# Bloch's theorem with and without magnetic flux

An electron in a periodic crystal carries a crystal momentum: shift the lattice by any number of cells and its wavefunction is multiplied by a phase. Place the same lattice in a magnetic field and part of this survives. How much survives can be counted.

Take a spinless electron hopping on a square lattice of 6 × 6 sites with periodic boundaries. It has 36 translations, $m$ cells along $x$ and $n$ along $y$. Let $D(m,n)$ be the matrix by which such a translation acts within one irreducible multiplet, the smallest set of states that the translations mix only among themselves. The figure adds up $|\mathrm{tr}\,D|^2$, one translation at a time, for three strengths of field.

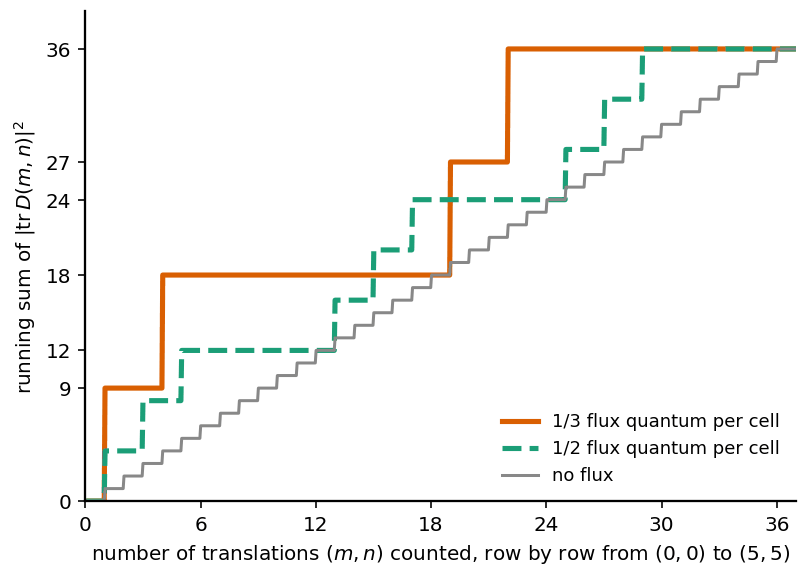

## The familiar case

The grey staircase is Bloch's theorem. Every multiplet is a single state, every $D$ is a phase, and every translation adds exactly 1. The 36 small steps also match the 36 allowed crystal momenta.

## What the flux changes

With flux, a translation must be combined with a change of the wavefunction's phase if it is to leave the Hamiltonian unchanged. The unit translations $T_x$ and $T_y$ then no longer commute:

$$T_xT_y=e^{-2\pi i\,p/q}\,T_yT_x ,$$

where $p/q$, in lowest terms, is the flux per cell in flux quanta.

This explains the long flat stretches of the coloured curves. If $D(m,n)$ fails to commute with some other translation, conjugating it by that translation multiplies it by a phase different from 1. Conjugation cannot change a trace, so the trace must be zero and the curve stays level.

The risers mark the exceptions, the translations that commute with all others. These occur when $m$ and $n$ are both multiples of $q$. Such a translation still acts as Bloch's theorem says, multiplying the whole multiplet by one phase. For a multiplet of $d$ states its trace has modulus $d$, so the riser has height $d^2$. The first orange riser therefore gives the size of the multiplet at one third of a flux quantum: read its height and take the square root.

## What carries over

All three curves end at the same height. The sum of $|\mathrm{tr}\,D|^2$ over an irreducible multiplet equals the number of translations, with or without flux. If $N$ is that number and $R$ the number of risers, then

$$R\,d^2=N .$$

The field can only trade many small steps for fewer tall ones. Try it on the dashed curve: measure one riser, count them all, and the product should come to 36.

For an $L\times L$ lattice whose side $L$ is a multiple of $q$, the commuting translations number $R=(L/q)^2$. With $N=L^2$ this leaves

$$d=q .$$

The multiplet size depends on the denominator of the flux alone. Enlarging the lattice adds risers without making them taller, and two thirds of a flux quantum would draw the orange curve again.

The denominator can also be found without measuring a riser. Follow the first long orange plateau to the right until the grey staircase catches up with it, and count how many complete rows of six translations have gone by. That number is $q$. The dashed curve passes the same test, with an earlier meeting. The reason is that $q$ complete rows contain $L/q$ risers of height $q^2$, which add up to $qL$, exactly what grey has collected by then.

## What this means for the spectrum

The number of risers is also the number of distinct labels that replace the crystal momenta. The lattice has $N$ site states, shared equally among the labels, so each label holds $N/R=d^2$ of them. They form $d$ multiplets of $d$ states.

The height of a riser thus factors into two pieces of physics: up to $q$ different energies for each label, each at least $q$-fold degenerate. At zero flux both numbers are 1, and a crystal momentum fixes a single energy in this one-orbital model.

The translations guarantee only that every level's degeneracy is a multiple of $q$. Other causes can raise it further. At one third of a flux quantum, with equal hopping along $x$ and $y$, some levels are sixfold; making the two hoppings unequal, for instance in the ratio 1.3, leaves only threefold levels.

## Two new cases

**One sixth of a flux quantum, same lattice.** Here $q=6$, so a riser has height 36 and there is room for only one. The curve would jump to the top at the very first translation, the identity, and stay there. No label is left to tell multiplets apart, and the 36 states form at most six levels, each with a degeneracy that is a multiple of six.

**One quarter of a flux quantum, 12 × 12 sites.** The ceiling is now 144 and each riser has height $4^2=16$, which gives $144/16=9$ labels. Each label has at most four energies, and every level is at least fourfold degenerate. Counted in rows of twelve, the curve would first be caught by its zero-flux partner after $4\times12=48$ translations.